\section*{Resonant dipole coefficients for $S_{1/2}+P_J$ dimers}

Take two identical atoms A and B on the $z$ axis, a distance $R$ apart, each with one valence electron. One atom is in an $s$ state, the other in a $p$ state. The model stands for the $0_u^+$ and $1_g$ curves of a dimer of the K$_2$ kind. Define
\begin{equation}
C_3=\frac{d^2}{4\pi\varepsilon_0}>0,\qquad d=\langle p_z|d_z|s\rangle ,\qquad x=\frac{C_3}{R^3\Delta},
\end{equation}
where $\Delta>0$ is the splitting $P_{3/2}-P_{1/2}$. A coefficient $\lambda$ means a shift $\lambda C_3/R^3$ from the state's own asymptote, so negative $\lambda$ is attraction. The claim for $x\ll1$ is:

\begin{center}
\begin{tabular}{lll}
Asymptote & State & $\lambda$\\ \hline
$P_{3/2}$ & $0_u^+$ & $-5/3$\\
$P_{3/2}$ & $1_g$ (two states) & $-(\sqrt7+2)/3$ and $(\sqrt7-2)/3$\\
$P_{3/2}$ & $0_g^-$, $2_u$ & $-1$\\
$P_{1/2}$ & $0_u^+$ & $-4/3$\\
$P_{1/2}$ & $1_g$ & $-2/3$\\
$P_{1/2}$ & $0_g^-$, $0_u^-$ & $0$
\end{tabular}
\end{center}

Exchanging $g$ and $u$ reverses each sign.

\section*{Route 1: spin-free curves and a secular equation}

\textbf{Step 1. Curves without spin-orbit coupling.} The interaction is
\begin{equation}
V=\frac{\mathbf d_A\cdot\mathbf d_B-3d_{Az}d_{Bz}}{4\pi\varepsilon_0R^3}. \label{V}
\end{equation}
It moves the excitation between the atoms, with element $-2C_3/R^3$ for $p_z$ ($\Sigma$) and $+C_3/R^3$ for $p_x,p_y$ ($\Pi$). Its eigenfunctions are $s_A(1)p_B(2)+\eta\,p_A(1)s_B(2)$ with $\eta=\pm1$, made symmetric ($\tau=+1$, singlet) or antisymmetric ($\tau=-1$, triplet) in the electrons.

\emph{Predict: which $\eta$ belongs to a singlet $u$ state?}

Inversion sends $s_A\to s_B$ and $p_B\to-p_A$. Restoring the electron order costs a factor $\tau$, so the inversion parity is $-\tau\eta$. Thus $\eta=+1$ for singlet $u$ and triplet $g$, and $\eta=-1$ for singlet $g$ and triplet $u$. In units of $C_3/R^3$ the energies are $-2\eta$ for $\Sigma$ and $+\eta$ for $\Pi$:
\begin{equation}
{}^1\Sigma_u^+,{}^3\Sigma_g^+:-2;\quad {}^3\Pi_u,{}^1\Pi_g:-1;\quad {}^3\Pi_g,{}^1\Pi_u:+1;\quad {}^3\Sigma_u^+,{}^1\Sigma_g^+:+2. \label{a}
\end{equation}

\textbf{Step 2. Spin-orbit coupling as a projector.} For the $p$ electron $\mathbf l\cdot\mathbf s$ (in units of $\hbar^2$) is $1/2$ for $J=3/2$ and $-1$ for $J=1/2$. With energy zero at $S_{1/2}+P_{3/2}$,
\begin{equation}
H_{\rm so}=-\Delta\,\mathcal P,\qquad \mathcal P=\tfrac13(1-2\,\mathbf l\cdot\mathbf s),
\end{equation}
where $\mathcal P$ projects on $J=1/2$. Its diagonal elements $w_i$ need only $l_zs_z$, because $l_\pm s_\mp$ changes $l_z$.

\emph{Predict: what is $w$ for a $\Sigma$ state?}

There $l_z=0$, so $w=1/3$. For $\Pi$ with $\Omega=1$ the mean of $s_z$ vanishes, so again $w=1/3$. For ${}^3\Pi$ with $\Omega=0$, $l_zs_z=-1/2$ and $w=2/3$. For ${}^3\Pi$ with $\Omega=2$, $w=0$.

Reflection in a plane through the axis leaves the singlet spin function unchanged and reverses the triplet one with $M_S=0$. Hence ${}^1\Sigma^+$ gives $0^+$ and ${}^3\Sigma^+$ gives $0^-$, while ${}^3\Pi$ gives one state of each kind. The blocks are
\begin{equation}
0_u^+:\{{}^1\Sigma_u^+,{}^3\Pi_u\},\quad 0_g^-:\{{}^3\Sigma_g^+,{}^3\Pi_g\},\quad 1_g:\{{}^1\Pi_g,{}^3\Pi_g,{}^3\Sigma_g^+\},\quad 2_u:\{{}^3\Pi_u\}.
\end{equation}
In each of the first three blocks $\sum_iw_i=1$. A projector of trace 1 has rank 1, so $\mathcal P=vv^\dagger$ with $|v_i|^2=w_i$.

\textbf{Step 3. Secular equation.} Let $d_i$ be the numbers in \eqref{a} and $\epsilon=E/\Delta$. The determinant of a diagonal matrix minus $vv^\dagger$ gives
\begin{equation}
\sum_i\frac{w_i}{d_ix-\epsilon}=1. \label{sec}
\end{equation}

\emph{Predict: what survives at $P_{3/2}$ when $\epsilon=\lambda x+O(x^2)$?}

Multiply \eqref{sec} by $x$ and let $x\to0$. At $P_{1/2}$ put $\epsilon=-1+\lambda x+O(x^2)$ and compare first orders. The two conditions are
\begin{equation}
P_{3/2}:\ \sum_i\frac{w_i}{d_i-\lambda}=0,\qquad P_{1/2}:\ \lambda=\sum_iw_id_i. \label{two}
\end{equation}

For $0_u^+$, $(w,d)=(1/3,-2),(2/3,-1)$. The first condition becomes $(-1-\lambda)+2(-2-\lambda)=0$, so $\lambda=-5/3$; the second gives $-4/3$. For $0_g^-$, $d=-2,+1$ yields $-1$ and $0$. For $1_g$ the weights are equal and $d=-1,1,-2$, so
\begin{equation}
\frac1{-1-\lambda}+\frac1{1-\lambda}+\frac1{-2-\lambda}=0
\ \Longrightarrow\ 3\lambda^2+4\lambda-1=0
\ \Longrightarrow\ \lambda=\frac{-2\pm\sqrt7}{3},
\end{equation}
and at $P_{1/2}$, $\lambda=-2/3$. The $2_u$ state has $w=0$ and keeps $\lambda=-1$. Exchanging $g$ and $u$ reverses every $d_i$, hence every $\lambda$; this also gives $0$ for $0_u^-$ at $P_{1/2}$.

\section*{Route 2: excitation exchange between atomic $J$ states}

\textbf{Step 1. Parity.} Let $|a;b\rangle$ be the antisymmetrised product with spin-orbital $a$ on A and $b$ on B. Inversion gives $-1$ from the $p$ orbital and $-1$ from reordering the electrons:
\begin{equation}
i\,|S\,m;J\,n\rangle=|J\,n;S\,m\rangle .
\end{equation}
So $(|S\,m;J\,n\rangle+p\,|J\,n;S\,m\rangle)/\sqrt2$ is $g$ for $p=+1$ and $u$ for $p=-1$. Label it $(m,n)$, with $\Omega=m+n$.

\textbf{Step 2. Matrix elements.} In spherical components
\begin{equation}
V=-\frac{2d_{A0}d_{B0}+d_{A,+1}d_{B,-1}+d_{A,-1}d_{B,+1}}{4\pi\varepsilon_0R^3}.
\end{equation}
With $\langle p_q|d_q|s\rangle=d$ and $\langle s|d_{-q}|p_q\rangle=(-1)^qd$, the matrix inside one $J$ level is
\begin{equation}
H_{m'n',mn}=-p\,\frac{C_3}{R^3}\sum_q g_q\,\langle J n'|q\,m\rangle\langle q\,m'|J n\rangle,\quad g_0=2,\ g_{\pm1}=-1. \label{H}
\end{equation}
Here $|q\,m\rangle$ has orbital projection $q$ and spin projection $m$. The Condon--Shortley states are
\begin{align}
|\tfrac32,\tfrac32\rangle&=|1\uparrow\rangle, &
|\tfrac32,\pm\tfrac12\rangle&=\sqrt{\tfrac23}\,|0,\pm\tfrac12\rangle+\sqrt{\tfrac13}\,|{\pm1},\mp\tfrac12\rangle,\\
|\tfrac12,\tfrac12\rangle&=\sqrt{\tfrac23}\,|1\downarrow\rangle-\sqrt{\tfrac13}\,|0\uparrow\rangle, &
|\tfrac12,-\tfrac12\rangle&=\sqrt{\tfrac13}\,|0\downarrow\rangle-\sqrt{\tfrac23}\,|{-1}\uparrow\rangle .
\end{align}

\textbf{Step 3. The $1_g$ block at $P_{3/2}$.} The basis is $(\tfrac12,\tfrac12)$, $(-\tfrac12,\tfrac32)$.

\emph{Predict: which diagonal element vanishes?}

The second would need $q=n-m=2$, which a dipole lacks. Equation \eqref{H} with $p=+1$ gives
\begin{equation}
H=\frac{C_3}{R^3}\begin{pmatrix}-4/3&1/\sqrt3\\1/\sqrt3&0\end{pmatrix},\qquad
\lambda^2+\tfrac43\lambda-\tfrac13=0,\qquad \lambda=\frac{-2\pm\sqrt7}{3}.
\end{equation}
At $P_{1/2}$ the single state $(\tfrac12,\tfrac12)$ has $\lambda=-2\cdot\tfrac13=-\tfrac23$.

\textbf{Step 4. The $\Omega=0$ and $\Omega=2$ blocks.} In the basis $(\tfrac12,-\tfrac12)$, $(-\tfrac12,\tfrac12)$,
\begin{equation}
H_{3/2}=p\,\frac{C_3}{R^3}\begin{pmatrix}1/3&-4/3\\-4/3&1/3\end{pmatrix},\qquad
H_{1/2}=p\,\frac{C_3}{R^3}\begin{pmatrix}2/3&2/3\\2/3&2/3\end{pmatrix}.
\end{equation}
The sum and difference of the basis states have $\lambda=-p$ and $5p/3$ at $P_{3/2}$, and $4p/3$ and $0$ at $P_{1/2}$.

\emph{Predict: which combination is $0^+$?}

Reflection multiplies $|S\,m\rangle$ by $(-1)^{1/2-m}$ and $|J\,n\rangle$ by $-(-1)^{J-n}$, and reverses $m$ and $n$. It therefore exchanges the two basis states with sign $-1$ for $J=3/2$ and $+1$ for $J=1/2$. So $0^+$ is the difference at $P_{3/2}$ and the sum at $P_{1/2}$. With $p=-1$, $0_u^+$ has $-5/3$ and $-4/3$. The $0^-$ states have $-p$ at $P_{3/2}$, which is $-1$ for $0_g^-$, and $0$ at $P_{1/2}$.

For $\Omega=2$, $(\tfrac12,\tfrac32)$ has $q=1$ and $\lambda=p$, so $2_u$ has $-1$. The prefactor $p$ in \eqref{H} proves the sign reversal under $g\leftrightarrow u$.

\section*{A numerical check on a model dimer}

Assume $C_3=8\,E_{\rm h}a_0^3$ and $\Delta=7$ meV, and take $R=5$ nm. Then $x=0.0369$, below one tenth. The last column comes from the roots of \eqref{sec}, measured from each asymptote; these numbers belong to the model.

\begin{center}
\begin{tabular}{lrr}
State & $\lambda C_3/R^3$ (meV) & from \eqref{sec} (meV)\\ \hline
$0_u^+$, $P_{3/2}$ & $-0.4301$ & $-0.4280$\\
$1_g$ lower, $P_{3/2}$ & $-0.3996$ & $-0.3962$\\
$1_g$ upper, $P_{3/2}$ & $0.05555$ & $0.06665$\\
$0_u^+$, $P_{1/2}$ & $-0.3441$ & $-0.3462$\\
$1_g$, $P_{1/2}$ & $-0.1720$ & $-0.1866$
\end{tabular}
\end{center}

For $0_u^+$ equation \eqref{sec} is quadratic, and its upper root shows the next order:
\begin{equation}
\epsilon=-\frac{1+3x}{2}+\frac12\sqrt{1-\frac{2x}{3}+x^2}=-\frac{5x}{3}+\frac{2x^2}{9}+O(x^3).
\end{equation}

\section*{What each route assumes}

\textbf{Both routes} assume identical atoms without charge overlap, the unretarded interaction \eqref{V} within the $s+p$ states, no hyperfine coupling, and fixed nuclei without rotation.

\textbf{Route 1} assumes one radial $p$ function for both $J$, so that a single $C_3$ enters all spin-free curves, and a spin-orbit term $\mathbf l\cdot\mathbf s$ with an $R$-independent constant. Equation \eqref{sec} holds at any $x$ within these premises; $x\to0$ enters at \eqref{two}.

The plot below shows the two $1_g$ energies at $P_{3/2}$ against $R$, from \eqref{sec} and to first order in $x$, for the model dimer with $C_3=8\,E_{\rm h}a_0^3$ and $\Delta=7$ meV held fixed. Each pair of curves nearly coincides at large $R$ and separates as the atoms approach. Both roots of \eqref{sec} then lie above their first-order values, the upper one by more.

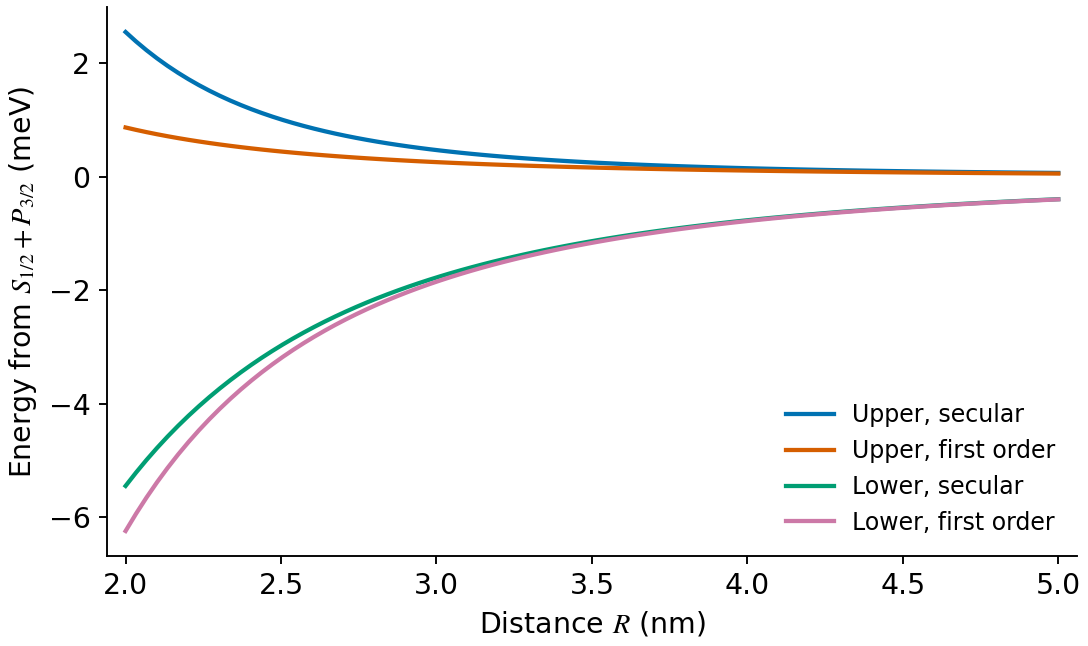

\textbf{Route 2} assumes $x\ll1$ from the start, since it drops the coupling between $J=1/2$ and $J=3/2$. Each term of \eqref{H} contains two dipole elements to the same $J$. A radial factor that depends on $J$ therefore rescales $C_3$ for that asymptote and leaves the coefficients $\lambda$ unchanged.